# Threshold and current exponent of a chain of Al islands

Dear colleague,

For your chain of $N$ aluminium islands with random offset charges and short screening, the threshold voltage $V_T$ has mean and standard deviation

$$\langle V_T\rangle=\frac{N}{2}\,\frac{e}{C_0},\qquad \delta V_T=\sqrt{\frac{N}{12}}\,\frac{e}{C_0},\qquad \frac{\delta V_T}{\langle V_T\rangle}=\frac{1}{\sqrt{3N}} .$$

Here $C_0$ is the capacitance of one island to ground. Just above threshold each chain follows

$$I\simeq\frac{V-V_T}{R}=\frac{V_T}{R}\left(\frac{V}{V_T}-1\right)^{\zeta},\qquad \zeta=1,$$

where $V_T$ is that chain's own threshold, $R$ is the tunnel resistance of a junction, and $\simeq$ means that the ratio of the two sides tends to 1 as $V\to V_T$ from above at fixed $N$ and fixed offset charges. I derive all of this twice. The first route looks for states in which the chain can rest. The second follows the energy of a single charge through a conducting chain.

## The model

Islands $i=1,\dots,N$ lie between a left lead at voltage $V\ge 0$ and a grounded right lead. The capacitance between neighbours is neglected against $C_0$. The islands are in the normal state, with a continuous level spectrum, at zero temperature.

I count charge in units of $e>0$ and let positive charges move to the right; an electron moving to the left makes the same change. Island $i$ holds the charge $e(n_i+q_i)$ with integer $n_i$. The offsets $q_i$ are independent and uniform on $[0,1)$. With energies in units of $e^2/C_0$ and voltages in units of $e/C_0$,

$$u_i=n_i+q_i,\qquad v=\frac{C_0V}{e},\qquad E=\frac12\sum_{i=1}^N u_i^2 ,$$

and $u_i$ is also the potential of island $i$. A hop from $i$ to $i+1$ changes $E$ by

$$\tfrac12\left[(u_i-1)^2-u_i^2+(u_{i+1}+1)^2-u_{i+1}^2\right]=1-u_i+u_{i+1}.$$

For the end junctions, the work of the source is included. The energies released are then:

| Junction | Hop to the right | Hop to the left |
|---|---|---|
| left lead and island 1 | $v-u_1-\frac12$ | $u_1-v-\frac12$ |
| islands $i$ and $i+1$ | $u_i-u_{i+1}-1$ | $u_{i+1}-u_i-1$ |
| island $N$ and right lead | $u_N-\frac12$ | $-u_N-\frac12$ |

A hop that releases $\Delta>0$ has the rate $\Delta/(RC_0)$. This is the zero-temperature law of sequential tunnelling, for $R$ large against $h/e^2$. A hop with $\Delta\le 0$ is blocked. The chain is at rest when every hop is blocked.

## First route: states of rest

**The highest state of rest.** Potentials on island $i$ belong to the set $q_i+\mathbb Z$. Start at the grounded end with $M_{N+1}=-\frac12$, and for $i=N,\dots,1$ let $M_i$ be the largest member of $q_i+\mathbb Z$ that does not exceed $M_{i+1}+1$. Then

$$M_i=M_{i+1}+g_i,\qquad 0<g_i\le 1 .$$

In any state of rest the blocked hops to the right require $u_N\le\frac12$ and $u_i\le u_{i+1}+1$. By induction from the right, $u_i\le M_i$. The blocked entry requires $v\le u_1+\frac12$. No state of rest exists, therefore, above

$$v_T=M_1+\frac12=\sum_{i=1}^N g_i .$$

**Rest at every lower voltage.** For $0\le v\le v_T$, build a state from the right in the same way, but let $u_i$ be the largest member of $q_i+\mathbb Z$ not above the smaller of $u_{i+1}+1$ and $v+\frac12$, with $u_{N+1}=-\frac12$.

- If the cap $v+\frac12$ never acts, then $u_i=M_i$. The drops $g_i$ lie between 0 and 1, so all hops between islands and at the right lead are blocked. The entry is blocked because $v\le v_T$, and the hop back into the left lead because $u_1\le v+\frac12$.
- If the cap first acts at island $c$, then $v-\frac12<u_c\le v+\frac12$. Hence $u_c+1>v+\frac12$, and the cap acts on all islands further left too. Their potentials lie in one interval of length 1 around $v$, which blocks the hops among them and at the left lead. Between $c$ and $c+1$, the construction gives $u_c\le u_{c+1}+1$, and $u_{c+1}\le v+\frac12$ gives $u_{c+1}-u_c<1$. The part to the right of $c$ is blocked as before.

**Rest means no steady current, whatever the start.** Let $h_j$ be the net number of charges that have crossed junction $j=0,\dots,N$ to the right. Let $h_j^*$ be the counts that would turn the starting state into a state of rest $u^*$. Adding one integer to all $h_j^*$ leaves $u^*$ unchanged, so we may choose $h_j\le h_j^*$ for all $j$ at the start.

Suppose that junction $j$ has reached $h_j=h_j^*$ while no other count exceeds its bound. Since $u_i$ contains $h_{i-1}-h_i$, the island on its left has $u_j\le u_j^*$ and the one on its right has $u_{j+1}\ge u_{j+1}^*$. A lead keeps its potential. The hop to the right then releases no more than in $u^*$, so it is blocked. The same argument with a lower choice of $h^*$ bounds the counts from below. Bounded counts carry zero mean current, and $v_T$ is the threshold of conduction once current above it is shown.

**Mean and spread.** Fix $q_{i+1},\dots,q_N$. They fix $M_{i+1}$. Since $q_i$ is uniform on a full period, $g_i$ is uniform on $(0,1]$, whatever the values to its right. The $g_i$ are thus independent and uniform, each with mean $1/2$ and variance $1/12$:

$$\langle v_T\rangle=\frac N2,\qquad \operatorname{Var}v_T=\frac N{12}.$$

**Current.** At $v=v_T$ the state $M$ is the sole state of rest. The entry condition forces $u_1=M_1$. If $u_i=M_i$ but $u_{i+1}\le M_{i+1}-1$, then $u_i\le M_{i+1}<M_i$, a contradiction.

Let the chain rest at threshold, then raise the voltage to $v=v_T+\varepsilon$ with $0<\varepsilon<1$. Write $u_i=M_i+k_i$, so that all $k_i=0$ at first. The releases become

- entry: $\varepsilon-k_1$,
- hop from $i$ to $i+1$: $k_i-k_{i+1}-1+g_i$,
- exit on the right: $k_N-1+g_N$,
- hop from $i+1$ to $i$: $k_{i+1}-k_i-1-g_i$,
- left exit: $k_1-1-\varepsilon$, and right entry: $-k_N-g_N$.

As long as each $k_i$ is 0 or 1, the last two lines are negative. A charge enters if $k_1=0$, hops if $k_i=1$ and $k_{i+1}=0$, and leaves if $k_N=1$. Each of these moves keeps every $k_i$ at 0 or 1. The chain is an exclusion process, in which extra charges move to the right and never share an island. Its rates, in units of $1/(RC_0)$, are $\varepsilon$ for entry and $g_i$ for departure from island $i$.

In the steady state the current through the entry junction is

$$I=\frac{e}{RC_0}\,\varepsilon\,P(k_1=0)=\frac{V-V_T}{R}\,P(k_1=0).$$

For $\varepsilon\to0$ no charge enters, while all $g_i$ stay positive, so the empty chain is the unique steady state. The steady probabilities of a finite Markov process with a unique steady state depend continuously on its rates. Hence $P(k_1=0)\to1$, and $I\simeq(V-V_T)/R$. This is $\zeta=1$.

## Second route: the energy of one crossing

**Premise.** Now take a chain that conducts so slowly that charges cross one at a time. Each crossing leaves the $n_i$ as it found them, and between crossings all junctions except the entry are blocked. I use no highest state and no exclusion process.

**Heat at each junction.** Let $u_i$ be the potentials between crossings. When the charge sits on island $i$, that potential is $u_i+1$, and the next hop releases

$$w_i=u_i-u_{i+1}\quad(i<N),\qquad w_N=u_N+\frac12 .$$

The hop must release energy, so $w_i>0$. Without the extra charge the same hop is blocked, so $w_i\le1$. A hop back from island $i>1$ would release $-w_{i-1}<0$. The entry releases $w_0=v-u_1-\frac12$. The source supplies $eV$ per crossing, and the sum of the releases confirms the balance:

$$v=w_0+\sum_{i=1}^N w_i .$$

For $i\ge1$, each $w_i$ is confined to an interval of length 1, and its fractional part is fixed by the offsets. The voltage cannot alter it. Any change in $v$ appears in $w_0$ alone, and crossings stop when $w_0=0$:

$$v_T=\sum_{i=1}^N w_i=u_1+\frac12 .$$

**Counting charge steps.** Since $w_i=n_i-n_{i+1}+q_i-q_{i+1}$ lies in $(0,1]$, the integer step is

$$s_i=n_i-n_{i+1}=\begin{cases}1,&q_i\le q_{i+1}\\0,&q_i>q_{i+1}.\end{cases}$$

At the right end, $n_N=-t$, with $t=1$ if $q_N>\frac12$ and $t=0$ otherwise. Adding the steps gives

$$v_T=\frac12+q_1+\sum_{i=1}^{N-1}s_i-t .$$

The means of $q_1$, $s_i$ and $t$ are all $1/2$, so $\langle v_T\rangle=\frac12+\frac12+\frac{N-1}2-\frac12=\frac N2$.

The steps are not independent. For $N\ge2$ the terms needed are

$$\operatorname{Var}s_i=\operatorname{Var}t=\frac14,\qquad \operatorname{Var}q_1=\frac1{12},$$

$$\operatorname{Cov}(s_i,s_{i+1})=P(q_i\le q_{i+1}\le q_{i+2})-\frac14=\frac16-\frac14=-\frac1{12},$$

$$\operatorname{Cov}(q_1,s_1)=\int_0^1 q(1-q)\,dq-\frac14=-\frac1{12},$$

$$\operatorname{Cov}(s_{N-1},t)=\int_{1/2}^1 q\,dq-\frac14=\frac18 .$$

All other pairs involve different islands and are independent. Therefore

$$\operatorname{Var}v_T=\frac{N-1}4-\frac{2(N-2)}{12}+\frac1{12}+\frac14-\frac2{12}-\frac28=\frac N{12}.$$

The negative correlation of neighbouring steps reduces the variance per island from $1/4$ to $1/12$.

**Current.** Put $w_0=\varepsilon=v-v_T$. The mean wait at a junction is $RC_0$ divided by the energy released there, so the mean time per crossing is

$$\tau=RC_0\left(\frac1\varepsilon+\sum_{i=1}^N\frac1{w_i}\right).$$

With $I=e/\tau$ and $V-V_T=\varepsilon e/C_0$,

$$\frac{RI}{V-V_T}=\frac{1}{1+\varepsilon\sum_i 1/w_i}\;\longrightarrow\;1\qquad(\varepsilon\to0).$$

The premise is consistent in this limit. The entry rate is at most $\varepsilon/(RC_0)$, so the chance that a second charge enters during a crossing is at most $\varepsilon\sum_i1/w_i$, which vanishes with $\varepsilon$. Again $\zeta=1$.

## Numbers for a model chain

Take an assumed charging voltage $e/C_0=$ 1 mV and an assumed junction resistance $R=$ 1 mV/nA, which is 39 times $h/e^2$. For $N=$ 50 islands the model gives

- mean threshold: 25 mV,
- standard deviation between chains: 2.04 mV,
- relative spread: 8.2 %.

To see the current law at work, take three islands with the made-up offsets $q_1=$ 0.2, $q_2=$ 0.7, $q_3=$ 0.4. The first route gives $M_1=$ 1.20, $M_2=$ 0.700, $M_3=$ 0.400, and so $v_T=$ 1.70. In the second route $s_1=1$, $s_2=0$ and $t=0$, which gives $v_T=\frac12+q_1+1=$ 1.70, the same value.

The table compares the steady state of the rate equations with the one-at-a-time formula of the second route.

| $\varepsilon$ | $I$ from rate equations (nA) | $RI/(V-V_T)$ from rate equations | $RI/(V-V_T)$ from one-at-a-time formula |
|---|---|---|---|
| 0.1 | 0.0777 | 0.7766 | 0.6081 |
| 0.01 | 0.00979 | 0.9794 | 0.9395 |
| 0.001 | 9.98 × 10⁻⁴ | 0.9980 | 0.9936 |

Both ratios rise towards 1 as $\varepsilon$ falls. They differ at finite $\varepsilon$ because the rate equations allow several charges on the chain at once.

$RI/(V-V_T)$ is plotted against $\varepsilon$ for the same three islands, with the offsets fixed at $q_1=$ 0.2, $q_2=$ 0.7 and $q_3=$ 0.4. Both curves approach the limiting law at small $\varepsilon$ and fall away from it as the voltage rises, the one-at-a-time formula sooner than the rate equations.

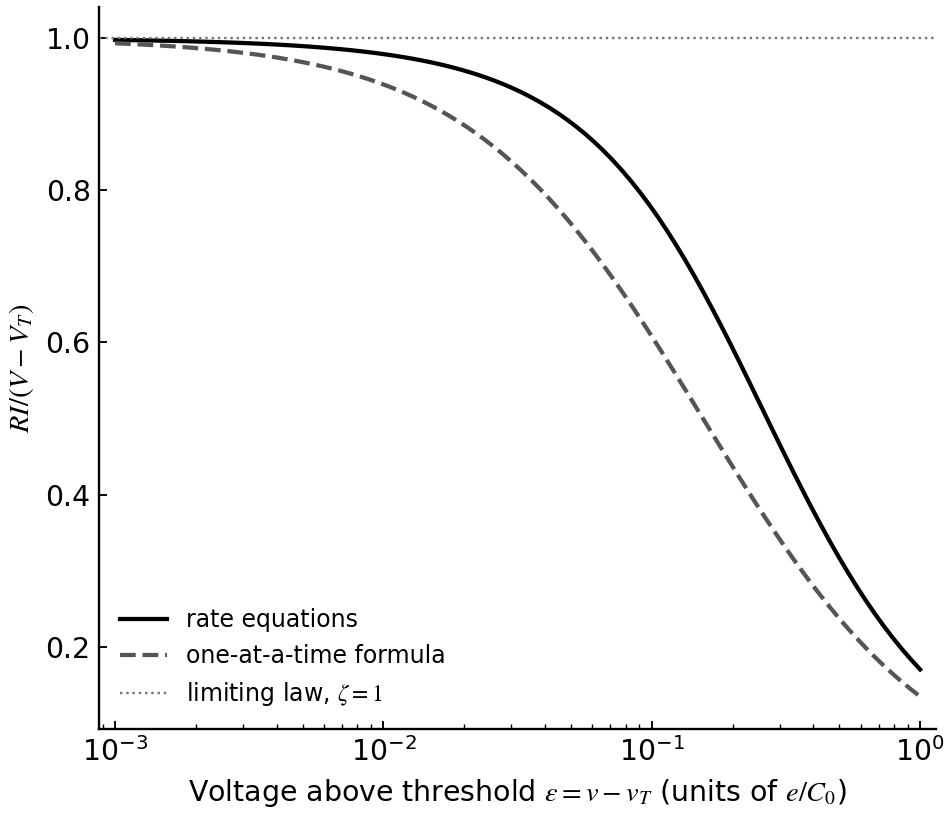

## What each route assumes

**Both routes** assume zero temperature, normal islands, sequential tunnelling with a rate proportional to the energy released, and no capacitance between neighbours. They take the offsets as fixed in time, independent and uniform. The current law is a limit at fixed $N$ and for one set of offsets.

**The first route** assumes nothing about how charges cross. It proves that the chain stops below $V_T$ from any start, and it gives the full distribution of $v_T$, that of a sum of $N$ independent uniform numbers. For the current it assumes that the chain was at rest at threshold before the voltage was raised. Its exclusion process then holds for $0<\varepsilon<1$, with any number of charges on the chain.

**The second route** assumes from the outset that charges cross singly and restore the chain. It therefore describes the conducting side near threshold and does not show that every starting state stops below it. Its mean threshold needs $\langle q_1\rangle=\frac12$, $P(q_i\le q_{i+1})=\frac12$ and $P(q_N>\frac12)=\frac12$; independence enters through the variance.

For your fits, two consequences follow. Each chain needs its own $V_T$, because thresholds differ between chains by $\delta V_T$. And if the junction resistances are unequal, both arguments go through with the entry resistance $R_0$ in the limiting law, $I\simeq(V-V_T)/R_0$: the other junctions need nothing more than nonzero rates. The slope at threshold thus measures the junction at the high-voltage lead.